EQUIVALENT SURFACE SHEAR FROM A NONUNIFORM INDUCTION FIELD

Premises and conventions

A melt fills the half-space z > 0, so that z is the depth below its free surface. The coordinate s runs along the surface, and (s, y, z) is a right-handed Cartesian system in which nothing depends on y. All currents flow along y. The magnetic field and the flow lie in the s–z plane. For a floating zone with azimuthal currents this plane is the local meridional plane, and s is the arc length along the meridian. A prime means ∂/∂s, an asterisk means the complex conjugate, and units are SI.

An alternating quantity is the real part of its complex amplitude times exp(iωt). Amplitudes are peak values. The tangential magnetic field at the surface is H(s) cos ωt with H real, so the field has one phase along the surface, apart from changes of sign. H varies over a length L.

The melt is an incompressible Newtonian liquid with uniform electrical conductivity σ, density ρ and dynamic viscosity η, and with permeability μ₀. The displacement current is dropped (ωε₀ ≪ σ). So is the motional field v × B (flow speeds ≪ ωd, where d is the skin depth of Problem 1). The flow is steady and is driven by the Lorentz force averaged over one period. Gravity is absorbed into the pressure p. The surface is held flat, its tension is uniform, and the gas above it exerts no shear. The velocity v, with components u along s and w along z, therefore obeys

w = 0 and ∂u/∂z = 0 at z = 0.   (1)

Problem 1. The field in the skin

Find the magnetic field and the current density in the melt when the field penetrates to a depth much smaller than L.

Solution

Describe the field by a vector potential along y with amplitude A(s, z), which vanishes deep in the melt. Then

B_s = −∂A/∂z,   B_z = ∂A/∂s,   J = −iωσA,

where J is the current density along y. Ampère's law, −∇²A = μ₀J, becomes

∂²A/∂s² + ∂²A/∂z² = iωμ₀σA = k²A,

with

k = (1 + i)/d,   d = √(2/(μ₀σω)).   (2)

The first term on the left is of order A/L², and the right side has modulus 2|A|/d². For d ≪ L the first term is of relative order (d/L)² and is dropped. The solution that decays with depth is then proportional to exp(−kz). The tangential field is continuous at the surface, so B_s = μ₀H at z = 0, and this fixes the prefactor: A = (μ₀H/k) exp(−kz). Differentiation gives

B_s = μ₀H exp(−kz),
B_z = (μ₀H′/k) exp(−kz),
J = −kH exp(−kz).   (3)

The normal component B_z is smaller than B_s by a factor of order d/L. The current per unit length of surface is ∫J dz = −H. Here and below, integrals over z run from 0 to ∞.

Problem 2. Mean force and Joule heat

Find both components of the mean Lorentz force per unit volume, the normal force per unit area, and the mean heat released per unit area.

Solution

The mean of the product of two alternating quantities with amplitudes X and Y is ½ Re(XY*). A current along y crossed with the field gives J B_z along s and −J B_s along z. Since k + k* = 2/d, every such product decays as exp(−2z/d).

For the normal component, (3) and Re k = 1/d give

f_z = −½ Re(J B_s*) = (μ₀H²/(2d)) exp(−2z/d).   (4)

It is positive, so it points into the melt. For the tangential component,

f_s = ½ Re(J B_z*) = −½ μ₀HH′ Re(k/k*) exp(−2z/d) = 0,   (5)

because k/k* = (1 + i)/(1 − i) = i. The current and the normal field are a quarter period out of phase. The product J B_z has a size of order μ₀H²/L, so the term dropped in Problem 1 can add to f_s at most a force of order (d/L)² μ₀H²/L.

The depth integral of (4) is the magnetic pressure,

pₘ = ∫f_z dz = μ₀H²/4.   (6)

The mean heat per unit volume is |J|²/(2σ), with |J|² = (2H²/d²) exp(−2z/d). The heat per unit area is therefore

Q = H²/(2σd).   (7)

Problem 3. The part of the force that drives flow

The force of Problem 2 is normal to the surface. Show that it nevertheless sets the melt in motion when H² varies along s, and replace it by a tangential force that drives the same flow.

Solution

The equations of motion are

ρ(v·∇)v = −∇p + η∇²v + f,   ∇·v = 0.

The melt can rest if f is a gradient, which requires its curl to vanish. From (4), (5) and (6), f_z = (2pₘ/d) exp(−2z/d), and the y component of the curl is

∂f_s/∂z − ∂f_z/∂s = −(2pₘ′/d) exp(−2z/d).

This differs from zero wherever H² varies, and no pressure can then balance the force.

To separate a gradient, let ŝ be the unit vector along s and write

f = −∇[pₘ exp(−2z/d)] + g ŝ,

g = pₘ′ exp(−2z/d) = (μ₀/4)(H²)′ exp(−2z/d).   (8)

The z component of the first term reproduces (4). Its s component is −g, which the second term cancels, in agreement with (5). The curl of g ŝ is ∂g/∂z, equal to the curl found above. Define the modified pressure

P = p + pₘ exp(−2z/d).

The momentum equation becomes

ρ(v·∇)v = −∇P + η∇²v + g ŝ.   (9)

The conditions (1) do not contain the pressure, so f and g ŝ drive the same velocity field. The force g is of order μ₀H²/L, and the possible addition to f_s found in Problem 2 is of order (d/L)² relative to it.

The direction of g follows from the pressure. Equation (9) has no body force along z, so the steep pressure rise across the skin is contained in the term −pₘ exp(−2z/d) of p = P − pₘ exp(−2z/d). For a given P, the pressure inside the skin is lower where the field is stronger. The tangential gradient of this pressure deficit is the force g, and it pushes the liquid toward stronger field.

Problem 4. The equivalent surface shear

Let the flow below the skin vary over a depth δ, the thickness of the viscous layer, with δ ≲ L. In this layer viscosity is at least comparable with inertia: ρU/L ≲ η/δ² for a flow speed U. Show that for d ≪ δ the force g can be replaced by a shear stress on the surface. Find that stress and the first correction to the surface speed.

Solution

Call the depth integral of g

τ = ∫g dz = pₘ′d/2,

so that g = (2τ/d) exp(−2z/d). Split the velocity into an outer part and a part confined to the skin,

u = U + u₁,   w = W + w₁,

and choose u₁ so that its viscous force cancels g:

η ∂²u₁/∂z² = −(2τ/d) exp(−2z/d).

Two integrations, with decay at large depth, give u₁. The continuity equation ∂u₁/∂s + ∂w₁/∂z = 0 then gives w₁:

u₁ = −(τd/(2η)) exp(−2z/d),
w₁ = −(τ′d²/(4η)) exp(−2z/d).   (10)

At the surface η ∂u₁/∂z = τ. The total velocity has zero slope there by (1), so the outer part must obey

−η ∂U/∂z = τ at z = 0.   (11)

The outward normal of the melt points along −z. The left side of (11) is therefore the force per unit area, along +s, that acts on the surface of the outer flow.

It remains to estimate the terms left over in (9). Condition (11) sets the scale U ~ τδ/η, and continuity gives W ~ Uδ/L. Three kinds of term contain the skin part.

(a) The viscous term η ∂²u₁/∂s² is of order τd/L², which is (d/L)² times g. The pressure that balances η ∂²w₁/∂z² is of order τ′d, and its gradient along s is also of order (d/L)² g.

(b) The largest inertial terms are of order ρUu₁/L. This includes ρw ∂u₁/∂z, because w is of order Ud/L inside the skin. With ρU/L ≲ η/δ² they are at most of order ηu₁/δ², which is (d/δ)² times g.

(c) The condition w = 0 at the surface requires W = −w₁ there, and w₁ is of order (d/δ)² relative to the scale of W.

Since δ ≲ L, all three are at most of relative order (d/δ)². To this accuracy the outer flow obeys the Navier–Stokes equations without a body force, with W = 0 at the surface and with the surface shear (11). Inserting (6) in τ = pₘ′d/2 gives its value:

τ = (μ₀d/8) ∂(H²)/∂s.   (12)

The shear has the sign of the slope of H², so it is directed toward stronger field. It holds under the opening premises together with d ≪ L and d ≪ δ.

By (10), the surface speed of the melt differs from that of the outer flow at first order in d/δ:

u(s, 0) = U(s, 0) − τd/(2η).   (13)

Two other forms of (12) follow. The root-mean-square field obeys H_rms² = H²/2, so τ = (μ₀d/4)(H_rms²)′. Also, (7) gives H² = 2σdQ and (2) gives μ₀σd² = 2/ω, so

τ = Q′/(2ω).   (14)

For a given field profile the shear thus varies as d, that is, as 1/√ω. For a given profile of surface heating it varies as 1/ω.

Problem 5. A test in creeping flow

Let H² = c₀ − c₁ cos qs, with constants c₀ > c₁ > 0 and qd ≪ 1, and drop inertia. Find the flow twice, first with the surface shear (12) and then with the distributed force (8). Compare the results.

Solution

Equation (12) gives τ = T sin qs, with T = μ₀dqc₁/8. Introduce a stream function ψ = F(z) sin qs, with u = ∂ψ/∂z and w = −∂ψ/∂s, and write D for the derivative with respect to z. Without inertia, the curl of (9) is

η∇⁴ψ + ∂g/∂z = 0.

With the surface shear, the body force is absent and (D² − q²)²F = 0. The decaying solution with F(0) = 0 is proportional to z exp(−qz), whose second derivative at z = 0 is −2q. Condition (11) reads −ηD²F = T at z = 0, so

F = (T/(2ηq)) z exp(−qz),   U(s, 0) = (T/(2ηq)) sin qs.   (15)

The flow varies over a depth 1/q, which plays the part of δ. Between the field minimum at s = 0 and the maximum at s = π/q the surface speed is positive, so the surface moves toward the maximum.

With the distributed force, put m = 2/d, so that g = mT exp(−mz) sin qs. Then

η(D² − q²)²F = m²T exp(−mz),

and (1) requires F = 0 and D²F = 0 at z = 0. A particular solution is C exp(−mz), with

C = m²T/[η(m² − q²)²].

Add decaying solutions of the homogeneous equation in the combination that makes F(0) vanish:

F = C[exp(−mz) + (βz − 1) exp(−qz)].

The second condition is m² − q² − 2qβ = 0, so β = (m² − q²)/(2q). The amplitude of the surface speed is

DF(0) = C(β + q − m) = C(m − q)²/(2q).

Inserting C and m gives

u(s, 0) = (T/(2ηq)) sin qs / (1 + qd/2)².   (16)

As qd → 0 this tends to (15), which confirms the factor and the sign of (12). To first order, 1/(1 + qd/2)² = 1 − qd. The surface speed is thus changed by −(Td/(2η)) sin qs, which is the correction in (13).

Below the skin the coefficient of z exp(−qz) is

Cβ = (T/(2ηq))/(1 − q²d²/4).

It differs from the coefficient in (15) at second order in qd. The remaining term −C exp(−qz) is also of second order relative to (15), since C tends to Td²/(4η). Both agree with the estimates of Problem 4.

Problem 6. The viscous layer when inertia matters

Near a zero of the field, H = γs with constant γ. Take this form for all s, keep inertia, and let the tangential velocity vanish at large depth. Find the outer flow and the thickness δ. Check the result against the momentum balance of the flow driven by the distributed force.

Solution

By (12) the shear is linear in s:

τ = Gs,   G = μ₀dγ²/4.   (17)

Try the velocity field

U = as exp(−z/δ),   W = −aδ[1 − exp(−z/δ)],   (18)

with constants a and δ. It satisfies continuity, and W = 0 at the surface. Because W is independent of s, the z component of the momentum equation is satisfied by a pressure P(z), which exerts no force along s. The acceleration along s is

U ∂U/∂s + W ∂U/∂z = a²s exp(−2z/δ) + a²s exp(−z/δ)[1 − exp(−z/δ)] = a²s exp(−z/δ).

The viscous force is η∇²U = (ηas/δ²) exp(−z/δ). The two balance at all s and z if ρa = η/δ². The surface condition (11) adds ηa/δ = G. Solving these two relations gives

δ = [η²/(ρG)]^(1/3),   a = η/(ρδ²).   (19)

The melt spreads along the surface away from the zero of the field. It is replaced by liquid that rises from below with speed aδ. A stronger field makes the viscous layer thinner, so the premise d ≪ δ sets an upper limit on the field.

Define ε = d/(2δ). Since G/η = a/δ, the skin part (10) is u₁ = −εas exp(−2z/d), and (13) becomes

u(s, 0) = as(1 − ε)   (20)

to first order in ε.

For the check, return to (9) with u = sV(z), ∂w/∂z = −V and P = P(z). Its s component is

ρ(V² + w ∂V/∂z) = η ∂²V/∂z² + (2G/d) exp(−2z/d).

Integrate over depth. The viscous term gives zero, because ∂V/∂z vanishes at the surface and at large depth. Integration by parts, with w = 0 at the surface, turns ∫w (∂V/∂z) dz into ∫V² dz. Hence, for any ratio of d to δ,

2ρ∫V² dz = G.   (21)

The sum of the outer and skin parts is V = a[exp(−z/δ) − ε exp(−2z/d)]. With ρa²δ = G, which follows from (19), it gives

2ρ∫V² dz = G[1 − 4ε²/(1 + ε) + ε³].

The bracket has no term linear in ε. The flow built from the equivalent shear therefore satisfies (21) through first order, and the mismatch begins at order ε².

Problem 7. Field and shear below an inductor slit

Model the two edges of a straight inductor slit as line currents parallel to y, at a height h above the melt. The edge at s = b carries the peak current +I and the edge at s = −b carries −I, so that s runs across the slit. These two currents are the sole sources in the model. For d ≪ h and a narrow slit, b ≪ h, find the surface field and the equivalent shear. Locate the zeros and extrema of the shear.

Solution

The field varies over a length of order h. By (3), the normal field at the surface is then of order d/h relative to the tangential field. To leading order, the field above the melt is found with B_z = 0 at z = 0. This condition is met by giving each line current an opposite image at depth h.

A current I at s = b, z = −h produces at the surface the tangential field Ih/(2π[(s − b)² + h²]). Its image cancels the normal component and doubles the tangential one. The two edges together give

H(s) = (Ih/π) [1/((s − b)² + h²) − 1/((s + b)² + h²)].   (22)

To first order in b the bracket is 4bs/(s² + h²)². With ξ = s/h,

H = H₀ ξ/(1 + ξ²)²,   H₀ = 4Ib/(πh²).   (23)

The field vanishes on the centre line, where the tangential fields of the two edges cancel. Its derivative is proportional to 1 − 3ξ², so its magnitude is greatest at ξ = ±1/√3, where

H_max = (3√3/16) H₀.

The derivative of ξ²/(1 + ξ²)⁴ with respect to ξ is 2ξ(1 − 3ξ²)/(1 + ξ²)⁵. Equation (12) therefore gives

τ = τ₀Φ(ξ),   Φ(ξ) = ξ(1 − 3ξ²)/(1 + ξ²)⁵,

τ₀ = μ₀dH₀²/(4h) = 4μ₀dI²b²/(π²h⁵).   (24)

The shear is odd in s and vanishes at ξ = 0 and ξ = ±1/√3. For |ξ| < 1/√3 it points away from the centre line, and for |ξ| > 1/√3 it points back toward it. It thus converges on the two lines of strongest field.

The derivative of Φ is (1 − 18ξ² + 21ξ⁴)/(1 + ξ²)⁶, which vanishes at

ξ² = (9 ∓ 2√15)/21.

On the side s > 0 the extrema are Φ = 0.150 at ξ₁ = 0.244 and Φ = −0.0663 at ξ₂ = 0.893. The outward peak is more than twice as strong as the inward one.

Equation (24) takes the shear from the slope of H², and the figure shows both across the slit, as τ/τ₀ and H²/H₀² against ξ, in the limit d ≪ h and b ≪ h. A positive shear points toward larger s, so each change from positive to negative, at ξ = ±1/√3, marks a field maximum on which the shear converges. H² rises toward each maximum from the centre line more steeply than it falls beyond it, which is why the outward peaks are the stronger ones.

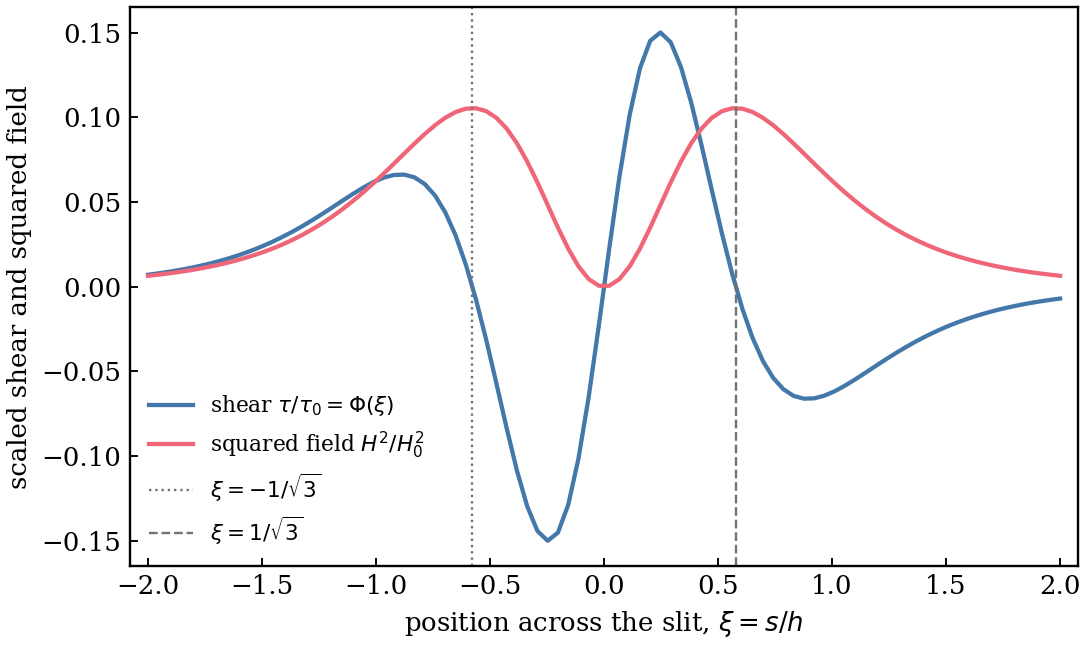

Because τ is the derivative of μ₀dH²/8, its integral between two points depends on the end values of H² alone. Between the centre line and the field maximum, the force per unit length of slit is

∫τ ds = μ₀dH_max²/8.   (25)

The region beyond the maximum contributes the opposite amount, so the total tangential force on each half of the surface is zero.

Near the centre line (23) reduces to H = γs with γ = H₀/h. This is the field of Problem 6, with

G = τ₀/h = 4μ₀dI²b²/(π²h⁶).   (26)

The two-wire field (22) has the central slope 4Ihb/[π(h² + b²)²]. Keeping the finite slit width would therefore multiply G by 1/(1 + b²/h²)⁴.

Problem 8. A model silicon melt below the slit

Represent the silicon melt by a model liquid with the assumed round parameters σ = 10⁶ S/m, ρ = 2500 kg/m³ and η = 0.001 Pa s. All results below belong to this model. The inductor runs at ω/(2π) = 3 MHz with a peak current I = 200 A. The height is h = 20 mm and the half-width of the slit is b = 1 mm.

(a) Find the skin depth, the greatest field and the extrema of the shear.
(b) For the flow near the centre line, let the shear keep its central slope at all s, with the premise δ ≪ h. Find δ, check the ordering of the lengths, and find the surface speed at s = 1 mm.
(c) Find how the premise d ≪ δ limits the current.

Solution

(a) Equation (2) gives d = 0.291 mm. The ratios required to be small are d/h = 0.0145, b/h = 0.050 and ωε₀/σ = 1.7 × 10⁻¹⁰. From (23), H₀ = 637 A/m. The field is strongest at s = ±11.5 mm, where H_max = 207 A/m. By (6) and (7), the magnetic pressure there is 0.0134 Pa and the heating is 73.6 W/m².

The scale of the shear in (24) is τ₀ = 0.00185 Pa. On the side s > 0 its extrema are

τ = 2.78 × 10⁻⁴ Pa at s = 4.89 mm, directed away from the centre line,
τ = −1.23 × 10⁻⁴ Pa at s = 17.9 mm, directed toward the centre line.

Both point toward the field maximum that lies between them. By (25), the melt on either side of that maximum is pushed toward it with a force of 1.95 × 10⁻⁶ N per metre of slit.

(b) Equation (26) gives G = 0.0925 Pa/m. The factor for the finite slit width is 0.990, and it is replaced by 1 as in (24). From (19),

δ = 1.63 mm,   a = 0.151 s⁻¹.

The lengths are ordered as d < δ < h, with d/δ = 0.178 and δ/h = 0.0815. The speed scale ah is 5.5 × 10⁻⁷ times ωd, as the omission of the motional field requires.

Below the centre line the melt rises with speed aδ = 0.246 mm/s. At s = 1 mm the linear shear Gs is 9.25 × 10⁻⁵ Pa, and the profile (24) gives 9.07 × 10⁻⁵ Pa. The outer flow there has the surface speed as = 0.151 mm/s, directed away from the centre line. With ε = 0.0892, equation (20) lowers this by 8.9 percent, to 0.137 mm/s.

(c) Inserting (26) in (19) gives

δ³ = π²η²h⁶/(4ρμ₀dI²b²).

Let I_c be the current at which this expression makes δ equal to d. Then

I_c = πηh³/(2bd²√(ρμ₀)),   d/δ = (I/I_c)^(2/3).   (27)

For the model, I_c = 2660 A. The first-order correction ε stays below 1/10 when δ > 5d, that is, for currents below I_c/(5√5) = 237 A. The given current meets this condition.

Since I_c varies as h³, halving the height at the same current multiplies d/δ by 4. The ratio would then be 0.71, so the premise d ≪ δ would no longer be met and the flow would have to be found from (9) with the distributed force (8). At the given height and current, the slit acts on the model melt as the surface shear (24), which drives the surface from the centre line toward the two field maxima at s = ±11.5 mm.